# The triangular well: WKB levels and Airy zeros

## The model and the result

An electron of mass $m$ moves along $x$, the depth below an interface. A hard wall excludes it from $x<0$. A constant force of magnitude $F>0$ pushes it toward the wall, so its potential energy is $V=Fx$ for $x>0$. In an inversion layer, $F$ is the elementary charge $e$ times the magnitude of the normal electric field, and $m$ is the effective mass normal to the interface. Energies are measured from the value of $V$ at $x=0$. A bound state satisfies

$$-\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}+Fx\,\psi=E\psi,\qquad \psi(0)=0,\qquad \psi\to0\ \text{ as } x\to\infty .$$

Choose the length $\ell$ at which the kinetic scale $\hbar^2/2m\ell^2$ equals the potential scale $F\ell$, and call that energy $E_*$:

$$\ell=\left(\frac{\hbar^2}{2Fm}\right)^{1/3},\qquad E_*=F\ell=\left(\frac{\hbar^2F^2}{2m}\right)^{1/3}.$$

With $\lambda=E/E_*$ and $z=x/\ell-\lambda$, the Schrödinger equation becomes

$$\frac{d^2\psi}{dz^2}=z\,\psi . \tag{1}$$

The classical turning point $x_t=E/F$ lies at $z=0$, and the wall lies at $z=-\lambda$. In the classically allowed region we write

$$s=-z>0,\qquad u=s^{3/2},$$

so that $u=\lambda^{3/2}$ at the wall. Neither Eq. (1) nor its boundary conditions contain $m$ or $F$. One list of pure numbers $\lambda_n$ therefore gives the levels for every mass and field.

The result to be derived has two parts. The WKB (Wentzel–Kramers–Brillouin) levels are

$$E_n^{\rm WKB}=E_*\,t^{2/3},\qquad t=\frac{3\pi}{2}\left(n+\frac34\right),\qquad n=0,1,\dots \tag{2}$$

The eigenvalues themselves are $E_n=E_*\lambda_n$, where $-\lambda_n$ is a zero of the Airy function. They exceed the WKB levels by the relative amount

$$\delta_n\equiv\frac{E_n}{E_n^{\rm WKB}}-1=\frac{5}{48\,t^2}+O(t^{-4}). \tag{3}$$

The symbol $O$ refers to the limit of large argument, here large $t$.

We also treat the symmetric well $V=F|x|$, which has no wall. Its states are even or odd in $x$. Odd states vanish at $x=0$, so they have the hard-wall energies. Even states obey $d\psi/dx=0$ at $x=0$. With the integer $n\ge0$ counting the even states among themselves, their energies are

$$E_n^{\rm even}=E_*\,t_e^{2/3}\left[1-\frac{7}{48\,t_e^2}+O(t_e^{-4})\right],\qquad t_e=\frac{3\pi}{2}\left(n+\frac14\right). \tag{4}$$

Route 1 obtains these formulas from the WKB series in position space, without using the Airy function. Route 2 instead solves the equation in momentum space and evaluates the resulting integral, without using a WKB wave or a connection rule.

## Route 1: the WKB series, continued around the turning point

### The decaying wave

In the forbidden region $z>0$, write $\psi=\exp\int y\,dz$. Equation (1) turns into the Riccati equation

$$y'+y^2=z .$$

For large $z$ we seek a series $y=y_0+y_1+y_2+\dots$ in which each term is smaller than the one before by a factor of order $z^{-3/2}$. At fixed distance from the turning point, $z^{-3/2}$ is proportional to $\ell^{3/2}$ and hence to $\hbar$, so this is an expansion in powers of $\hbar$. Collecting terms of equal order gives

$$y_0^2=z,\qquad 2y_0y_1=-y_0',\qquad 2y_0y_2=-y_1'-y_1^2,\qquad 2y_0y_3=-y_2'-2y_1y_2 .$$

Decay at large $z$ selects the negative root for $y_0$. The other equations are then solved in turn:

$$y_0=-z^{1/2},\qquad y_1=-\frac{1}{4z},\qquad y_2=\frac{5}{32\,z^{5/2}},\qquad y_3=-\frac{15}{64\,z^4}.$$

Integrating, and fixing the overall constant, we obtain the decaying wave

$$w(z)=z^{-1/4}\exp\left[-\frac23z^{3/2}-\frac{5}{48}z^{-3/2}+\frac{5}{64}z^{-3}+O(z^{-9/2})\right]. \tag{5}$$

The prefactor and the first term in the exponent make up the leading WKB approximation. By the recursion, $y_j$ is a real multiple of $z^{(1-3j)/2}$. The exponent thus continues with real coefficients, alternating between half-integer and integer powers of $z$. The positive root for $y_0$ gives a second wave, in which every half-integer power has the opposite sign.

### Passing the turning point

The terms of Eq. (5) diverge at $z=0$, so the series cannot be followed along the real axis into the allowed region. The solution $\psi$ has no singularity there: Eq. (1) is linear with a polynomial coefficient, so its solutions are analytic in the whole complex plane. We may therefore pass the turning point on a large circle, $z=re^{i\varphi}$.

Continue Eq. (5) to the negative axis, through the upper half plane to $z=se^{i\pi}$ or through the lower half plane to $z=se^{-i\pi}$. The powers become

$$z^{3/2}=\mp iu,\qquad z^{-3/2}=\pm\frac{i}{u},\qquad z^{-1/4}=s^{-1/4}e^{\mp i\pi/4}.$$

The half-integer powers in the exponent are now imaginary and contribute to the phase. The integer powers stay real and contribute to the amplitude. The two continuations are the travelling waves $w_\pm=A\,e^{\pm i\Theta}$, with

$$A=s^{-1/4}\left[1-\frac{5}{64u^2}+O(u^{-4})\right],\qquad \Theta=\frac23u-\frac{\pi}{4}-\frac{5}{48u}+O(u^{-3}). \tag{6}$$

These two waves are independent, so in the allowed region $\psi=C_+w_++C_-w_-$ with constants $C_\pm$.

To find the constants we use the Liouville–Green theorem. In the form needed here, it concerns a path that stays at large $|z|$ and along which $\operatorname{Re}z^{3/2}$ changes monotonically. Along such a path the wave that grows keeps its asymptotic form and its coefficient, with a relative error that vanishes as the path recedes to infinity.

On the circle, the size of the leading exponential in Eq. (5) is

$$\exp\left[-\frac23r^{3/2}\cos\frac{3\varphi}{2}\right].$$

In the upper half plane this is largest at $\varphi=2\pi/3$. We approach that ray from both sides.

- **From the forbidden side.** As $\varphi$ rises from $0$ to $2\pi/3$, the wave $w$ grows monotonically. The solution that decays on the positive axis therefore arrives on the ray as $w$.
- **From the allowed side.** As $\varphi$ falls from $\pi$ to $2\pi/3$, the wave $w_+$, which is $w$ itself, grows monotonically. The wave $w_-$ has the opposite leading exponent and shrinks. The combination $C_+w_++C_-w_-$ therefore arrives on the ray as $C_+w$.

Both expressions describe the same analytic function. Letting $r\to\infty$ gives $C_+=1$. The same argument on the ray $\varphi=-2\pi/3$ gives $C_-=1$. In the allowed region, then,

$$\psi=w_++w_-=A\,(2\cos\Theta) . \tag{7}$$

The phase $-\pi/4$ in $\Theta$ has come from carrying the prefactor $z^{-1/4}$ through half a turn.

### The wall condition at leading order

The wave function vanishes at the wall when $\Theta=(n+\tfrac12)\pi$ at $s=\lambda$, with $n$ an integer. Keeping the first two terms of $\Theta$ gives

$$\frac23\lambda^{3/2}=\left(n+\frac34\right)\pi ,$$

and a positive left side requires $n\ge0$. The left side is the classical action between wall and turning point in units of $\hbar$, because

$$\frac1\hbar\int_0^{x_t}\sqrt{2m(E-Fx)}\,dx=\frac{2\sqrt{2m}\,E^{3/2}}{3\hbar F}=\frac23\lambda^{3/2}.$$

This is the WKB quantisation rule for one hard wall and one linear turning point. Of the offset $3/4$, the node at the wall supplies $1/2$ and the turning point supplies $1/4$. Multiplying by $3/2$ gives $\lambda^{3/2}=t$, which is Eq. (2).

### The first correction

Now keep the third term of $\Theta$. After multiplication by $3/2$, the wall condition reads

$$u-\frac{5}{32u}=t+O(u^{-3}).$$

Since $u=t+O(t^{-1})$, replacing $u$ by $t$ in the small term changes it by $O(t^{-3})$. Hence

$$u=t\left[1+\frac{5}{32t^2}+O(t^{-4})\right].$$

Raising this to the power $2/3$ multiplies the small term by $2/3$:

$$\lambda_n=t^{2/3}\left[1+\frac{5}{48t^2}+O(t^{-4})\right].$$

This is Eq. (3). The term $y_2$ lowers the phase accumulated at a given energy, so a higher energy is needed to place a node at the wall.

### Even states of the symmetric well

For an even state, the derivative of Eq. (7) vanishes at $s=\lambda$. With primes now denoting $d/ds$, this means $A'\cos\Theta=A\Theta'\sin\Theta$. Equation (6) gives $A'/A=-1/(4s)$ and $\Theta'=s^{1/2}$, each with a relative error $O(u^{-2})$. Therefore

$$\tan\Theta=-\frac{1}{4u}+O(u^{-3}),\qquad \Theta=n\pi-\frac{1}{4u}+O(u^{-3}).$$

Insert $\Theta$ from Eq. (6) and use $\tfrac14-\tfrac5{48}=\tfrac7{48}$:

$$\frac23u+\frac{7}{48u}=\left(n+\frac14\right)\pi+O(u^{-3}).$$

The same inversion as before gives $u=t_e-7/(32t_e)+O(t_e^{-3})$, and the power $2/3$ gives Eq. (4). The slope of the amplitude contributes $1/4$, which outweighs the $5/48$ from the phase and reverses the sign of the correction.

## Route 2: momentum space and the Airy integral

### Solving the transformed equation

We first find the decaying solution of Eq. (1) on the whole $z$ axis, and afterwards require a node at the wall. Write it as a superposition of plane waves,

$$\psi(z)=\frac{1}{2\pi}\int g(k)\,e^{ikz}\,dk ,$$

where $\hbar k/\ell$ is the momentum. Differentiating twice multiplies $g$ by $-k^2$. After an integration by parts, multiplication by $z$ replaces $g$ by $i\,dg/dk$. The second-order equation becomes one of first order:

$$i\frac{dg}{dk}=-k^2g,\qquad g(k)=e^{ik^3/3}.$$

The resulting function is the Airy function,

$$\operatorname{Ai}(z)=\frac{1}{2\pi}\int_C\exp\left[i\left(\frac{k^3}{3}+kz\right)\right]dk . \tag{8}$$

At large $|k|$ the integrand falls off in three valleys, centred on the directions $\arg k=\pi/6$, $5\pi/6$ and $-\pi/2$. We take the contour $C$ to come in along $5\pi/6$ and leave along $\pi/6$, which amounts to bending both ends of the real axis upward. The integral then converges absolutely for every $z$. The end terms of the integration by parts vanish, so Eq. (8) solves Eq. (1).

### Decay and the eigenvalue condition

For $z>0$, Cauchy's theorem lets us move the contour to the line $k=i\sqrt z+q$ with real $q$. On this line the exponent is

$$-\frac23z^{3/2}-\sqrt z\,q^2+\frac{iq^3}{3}.$$

The last term has no effect on the modulus of the integrand. Integrating the Gaussian gives the bound

$$|\operatorname{Ai}(z)|\le\frac{e^{-2z^{3/2}/3}}{2\sqrt\pi\,z^{1/4}},$$

so Ai decays in the forbidden region.

Any other decaying solution is a multiple of it. The Wronskian of two solutions of Eq. (1) is constant. If both solutions decay, their slopes decay too, so that constant is zero and they are proportional.

The bound states are therefore $\psi\propto\operatorname{Ai}(x/\ell-\lambda)$, and the conditions at $x=0$ are

$$\operatorname{Ai}(-\lambda_n)=0\quad\text{(hard wall)},\qquad \operatorname{Ai}'(-\lambda_n^{\rm even})=0\quad\text{(even states)}. \tag{9}$$

No expansion has been made in reaching Eq. (9). To turn it into a formula for the levels, we evaluate Eq. (8) at $z=-s$ for large $s$ by the method of steepest descent.

### The two saddle points

The phase $k^3/3-sk$ is stationary at $k=\pm\sqrt s$. These are the two classical momenta at the position considered.

Deform $C$ into two pieces that meet in the third valley. The first runs from the valley at $5\pi/6$ through $-\sqrt s$ to the valley at $-\pi/2$. The second runs from there through $+\sqrt s$ to the valley at $\pi/6$. For real $s$, the reflection $k\to-k^*$ maps one piece onto the other and conjugates the integrand. The two contributions are complex conjugates, and

$$\operatorname{Ai}(-s)=\frac1\pi\operatorname{Re}J ,$$

where $J$ is the integral along the second piece.

Put $k=\sqrt s+q$. The cubic phase becomes

$$\frac{k^3}{3}-sk=-\frac23u+\sqrt s\,q^2+\frac{q^3}{3}.$$

The substitution $q=e^{i\pi/4}s^{-1/4}v$ turns $i\sqrt s\,q^2$ into $-v^2$, so that real $v$ is the direction of steepest descent at the saddle. With the abbreviations

$$\chi=\frac23u-\frac\pi4,\qquad \sigma=\frac{e^{5i\pi/4}}{3\sqrt u},\qquad \sigma^2=\frac{i}{9u},$$

the integral is

$$J=s^{-1/4}e^{-i\chi}\int e^{-v^2}e^{\sigma v^3}\,dv .$$

In this route the phase $\pi/4$ is the angle at which the contour crosses the saddle.

### Expanding about the saddle

For large $u$ the parameter $\sigma$ is small. The steepest-descent expansion follows by expanding $e^{\sigma v^3}$ and integrating term by term over real $v$. Odd powers of $v$ give zero, and even powers give

$$\int_{-\infty}^{\infty}v^{2p}e^{-v^2}\,dv=\Gamma\left(p+\tfrac12\right).$$

For $p=0$, $2$ and $3$ this equals $\sqrt\pi$, $\tfrac34\sqrt\pi$ and $\tfrac{15}{8}\sqrt\pi$. We obtain the asymptotic series

$$J\sim\sqrt\pi\,s^{-1/4}e^{-i\chi}\sum_{j\ge0}c_j\left(\frac iu\right)^j,\qquad c_j=\frac{\Gamma(3j+\frac12)}{\sqrt\pi\;9^j\,(2j)!}.$$

The first coefficients are $c_0=1$ and

$$c_1=\frac{15}{8}\cdot\frac19\cdot\frac12=\frac{5}{48}.$$

Terms with even $j$ are real and terms with odd $j$ are imaginary. Write the sum as $P+iQ$, with $P=1+O(u^{-2})$ and $Q=5/(48u)+O(u^{-3})$. Taking the real part of $J$ gives

$$\operatorname{Ai}(-s)=\frac{P\cos\chi+Q\sin\chi}{\sqrt\pi\,s^{1/4}}. \tag{10}$$

### Locating the zeros

As $u\to\infty$ the zeros of Eq. (10) approach those of $\cos\chi$. Put $\chi=(n+\tfrac12)\pi+\eta$, which by the definitions of $\chi$ and $t$ is the same as $u=t+\tfrac32\eta$. Setting $\eta=0$ gives $\lambda=t^{2/3}$, which is Eq. (2).

With $\eta$ retained, $\cos\chi=-(-1)^n\sin\eta$ and $\sin\chi=(-1)^n\cos\eta$. The zero therefore lies at

$$\tan\eta=\frac QP,\qquad \eta=\frac{5}{48t}+O(t^{-3}).$$

It follows that

$$\lambda_n=t^{2/3}\left(1+\frac{3\eta}{2t}\right)^{2/3}=t^{2/3}\left[1+\frac{5}{48t^2}+O(t^{-4})\right],$$

which is Eq. (3).

### Zeros of the derivative

Differentiating Eq. (8) with respect to $z$ puts a factor $ik$ into the integrand. In the saddle variable this factor is $ik=i\sqrt s\,(1-3\sigma v)$.

The new term $-3\sigma v$ combines with the term $\sigma v^3$ from the exponential. It adds $-3\sigma^2\cdot\tfrac34=-i/(4u)$ to the series, whose first two terms become

$$1+\frac{5i}{48u}-\frac{i}{4u}=1-\frac{7i}{48u}.$$

Every surviving term is again a real multiple of a power of $\sigma^2$, so real and imaginary terms alternate as before. Taking the real part, with the extra factor $i\sqrt s$, gives

$$\operatorname{Ai}'(-s)=\frac{s^{1/4}}{\sqrt\pi}\left\{\left[1+O(u^{-2})\right]\sin\chi+\left[\frac{7}{48u}+O(u^{-3})\right]\cos\chi\right\}.$$

The zeros lie at $\chi=n\pi+\eta$ with $\eta=-7/(48t_e)+O(t_e^{-3})$. Then $u=t_e+\tfrac32\eta$, and the power $2/3$ gives Eq. (4).

## A bound for each hard-wall level

Both routes give Eq. (3) as a statement about large $t$. Their common limiting phase also yields an inequality that holds down to $n=0$.

Put $\xi=\tfrac23u$ and $W=s^{1/4}\psi$. Since $d/d\xi=s^{-1/2}\,d/ds$, Eq. (1) becomes

$$\frac{d^2W}{d\xi^2}+\left(1+\frac{5}{36\xi^2}\right)W=0 .$$

Define an amplitude $R>0$ and a phase $\theta$ by $W=R\cos\theta$ and $dW/d\xi=-R\sin\theta$. Differentiating $\tan\theta=-(dW/d\xi)/W$ gives

$$\frac{d\theta}{d\xi}=1+\frac{5\cos^2\theta}{36\xi^2}.$$

The phase rises monotonically, so successive nodes belong to successive integers $n$ in $\theta=(n+\tfrac12)\pi$. By Eq. (7) or Eq. (10), we can choose the branch of $\theta$ so that $\theta-\xi\to-\pi/4$ at infinity. Integrating from the node at $\xi_n$ to infinity gives

$$\xi_n=\left(n+\frac34\right)\pi+\int_{\xi_n}^\infty\frac{5\cos^2\theta}{36\xi^2}\,d\xi .$$

The integral is positive and smaller than $5/(36\xi_n)$. For $n\ge0$, multiplication by $3/2$ therefore gives $t<u<t+5/(16u)<t+5/(16t)$. Using $(1+b)^{2/3}<1+2b/3$ for $b>0$, we find

$$0<\delta_n<\frac{5}{24\,t^2}. \tag{11}$$

Each hard-wall WKB level thus lies below the corresponding Airy level, and $\delta_n$ is less than twice the leading term of Eq. (3).

## The levels in numbers

### Dimensionless levels

The table compares Eq. (2) with numerical roots of Eq. (9). The lowest root is the one labelled $n=0$, so $n$ counts the hard-wall levels from the ground state upward.

| $n$ | $t$ | WKB, $t^{2/3}$ | Airy, $\lambda_n$ | $\delta_n$ (%) | $5/(48t^2)$ (%) |
|---|---|---|---|---|---|
| 0 | 3.534 | 2.3203 | 2.3381 | 0.7696 | 0.8339 |
| 1 | 8.247 | 4.0818 | 4.0879 | 0.1504 | 0.1532 |
| 2 | 12.959 | 5.5172 | 5.5206 | 0.0616 | 0.0620 |
| 3 | 17.671 | 6.7845 | 6.7867 | 0.0332 | 0.0334 |
| 9 | 45.946 | 12.8281 | 12.8288 | 0.0049 | 0.0049 |

For the ground state the WKB value is low by less than one percent. Including the term $5/(48t^2)$ moves it to 2.3396, which is 0.064 % above the Airy value.

For the even states of $V=F|x|$, the comparison is with the zeros of $\operatorname{Ai}'$. The relative difference is again the Airy value divided by the WKB value, minus one.

| $n$ | $t_e$ | WKB, $t_e^{2/3}$ | Airy, $\lambda_n^{\rm even}$ | Difference (%) | $-7/(48t_e^2)$ (%) |
|---|---|---|---|---|---|
| 0 | 1.178 | 1.1155 | 1.0188 | -8.666 | -10.507 |
| 1 | 5.890 | 3.2616 | 3.2482 | -0.412 | -0.420 |
| 2 | 10.603 | 4.8263 | 4.8201 | -0.129 | -0.130 |

These three WKB values lie above the Airy values. For $n=0$, $t_e$ is one third of $t$, and the relative difference is more than ten times as large in magnitude as for the hard-wall ground state.

The relative differences between the Airy and WKB levels (points) are compared in magnitude with the leading corrections of Eqs. (3) and (4) (lines), for the hard-wall levels $n=0,1,2,3,9$ and the even states $n=0,1,2,9$. On logarithmic axes both sets approach their lines of slope $-2$, and only the two ground states fall noticeably short, with 0.77 % against 0.83 % for the hard wall and 8.7 % against 10.5 % for the symmetric well. Every hard-wall point lies below the bound $5/(24t^2)$ of Eq. (11).

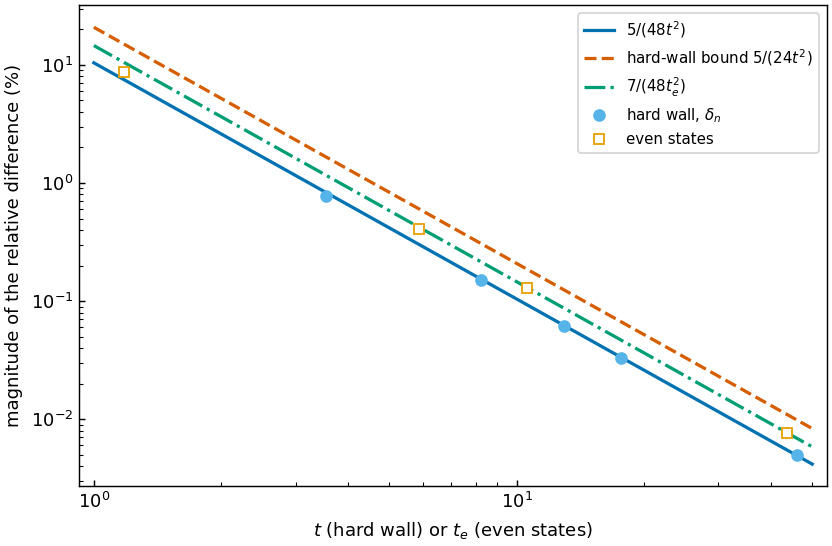

### A model inversion layer

We model an inversion layer under a gate oxide by a parabolic band with an assumed confinement mass of 0.9 times the free-electron mass. The gate oxide is represented by the hard wall.

The field is set by an assumed sheet of negative charge, with $N$ = 3.0 × 10¹² elementary charges per square centimetre, placed beyond the region the electron occupies and balanced by charge on the gate. The electron's own charge is left out of the field. Gauss's law gives

$$F=\frac{Ne^2}{\varepsilon_r\varepsilon_0},$$

where $\varepsilon_0$ is the vacuum permittivity. For $\varepsilon_r$ we take the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute).

The model then has a field of 464 kV/cm, a length $\ell$ of 0.970 nm and an energy unit $E_*$ of 45.0 meV. Its lowest subband edges are:

| $n$ | WKB (meV) | WKB with $5/(48t^2)$ (meV) | Airy (meV) | Airy minus WKB (meV) |
|---|---|---|---|---|
| 0 | 104.41 | 105.28 | 105.22 | 0.80 |
| 1 | 183.69 | 183.97 | 183.96 | 0.28 |
| 2 | 248.28 | 248.43 | 248.43 | 0.15 |

At 300 K, the ground-state difference is 3.1 % of the thermal energy $k_BT$. WKB underestimates the ground level by more than the first excited level, so it overestimates their spacing: 79.3 meV against 78.7 meV.

By Eqs. (2) and (3), the leading absolute difference is $\tfrac{5}{48}E_*t^{-4/3}$. It scales as $F^{2/3}m^{-1/3}$, while the relative difference is independent of both field and mass.

The same relative difference appears in the mean depth of the electron. The derivative of the Hamiltonian with respect to $F$ is $x$, and $E_n\propto F^{2/3}$, so the Hellmann–Feynman theorem gives

$$\langle x\rangle_n=\frac{\partial E_n}{\partial F}=\frac{2E_n}{3F}.$$

For the model's ground state this is 1.512 nm with the Airy energy and 1.500 nm with the WKB energy.

## What each route assumes

### Premises shared by both

Both routes start from Eq. (1), and so from the same physical model:

- One particle moves in one dimension with a constant mass. For an inversion layer, this means a parabolic band in which motion normal to the interface separates from motion along it.
- The force is constant for all $x>0$ and does not depend on which states are occupied.
- The wave function decays at large depth. At $x=0$ it vanishes, or it has zero slope for the even states of the symmetric well.

The quantity $\delta_n$ is thus the difference between two solutions of this one model.

### Premises of Route 1

- **The wall is far from the turning point.** The series is evaluated at the wall, where its expansion parameter is $1/u$, or $1/t$ to leading order. Large $|z|$ is a premise from the first step, and large $t$ enters with the wall condition.
- **The potential is analytic.** The continuation uses $V=Fx$ at complex $x$. For $V=F|x|$, parity first reduces the problem to the half line, so the kink is never crossed.
- **The Liouville–Green theorem applies on the arcs.** It requires large $|z|$ and a monotonic $\operatorname{Re}z^{3/2}$. Splitting each half circle at $\varphi=\pm2\pi/3$ meets these conditions and fixes $C_\pm$.

This route needs no closed-form solution. Its coefficient $5/48$ comes from integrating the second-order term $y_2$.

### Premises of Route 2

- **The potential is linear.** This makes the momentum-space equation first order and gives the integral of Eq. (8).
- **The contour ends in valleys of the integrand.** This removes the end terms and permits the deformations. With these two premises, Eq. (9) holds for every level, with no condition on $t$.
- **The saddles are well separated.** Their distance $2\sqrt s$ divided by the Gaussian width $s^{-1/4}$ is $2\sqrt u$. Large $u$ is first required when Eq. (9) is converted into the explicit formulas (2) to (4).

Here the coefficient $5/48$ comes from the sixth moment of a Gaussian, through the square of the cubic term in the phase.

Both expansions therefore run in the same parameter, $1/u$, and both establish Eqs. (3) and (4) for large $t$ and $t_e$. For the hard wall, Eq. (11) needs the differential equation and the limiting phase $-\pi/4$, which either route supplies, and it bounds the WKB error for every $n\ge0$.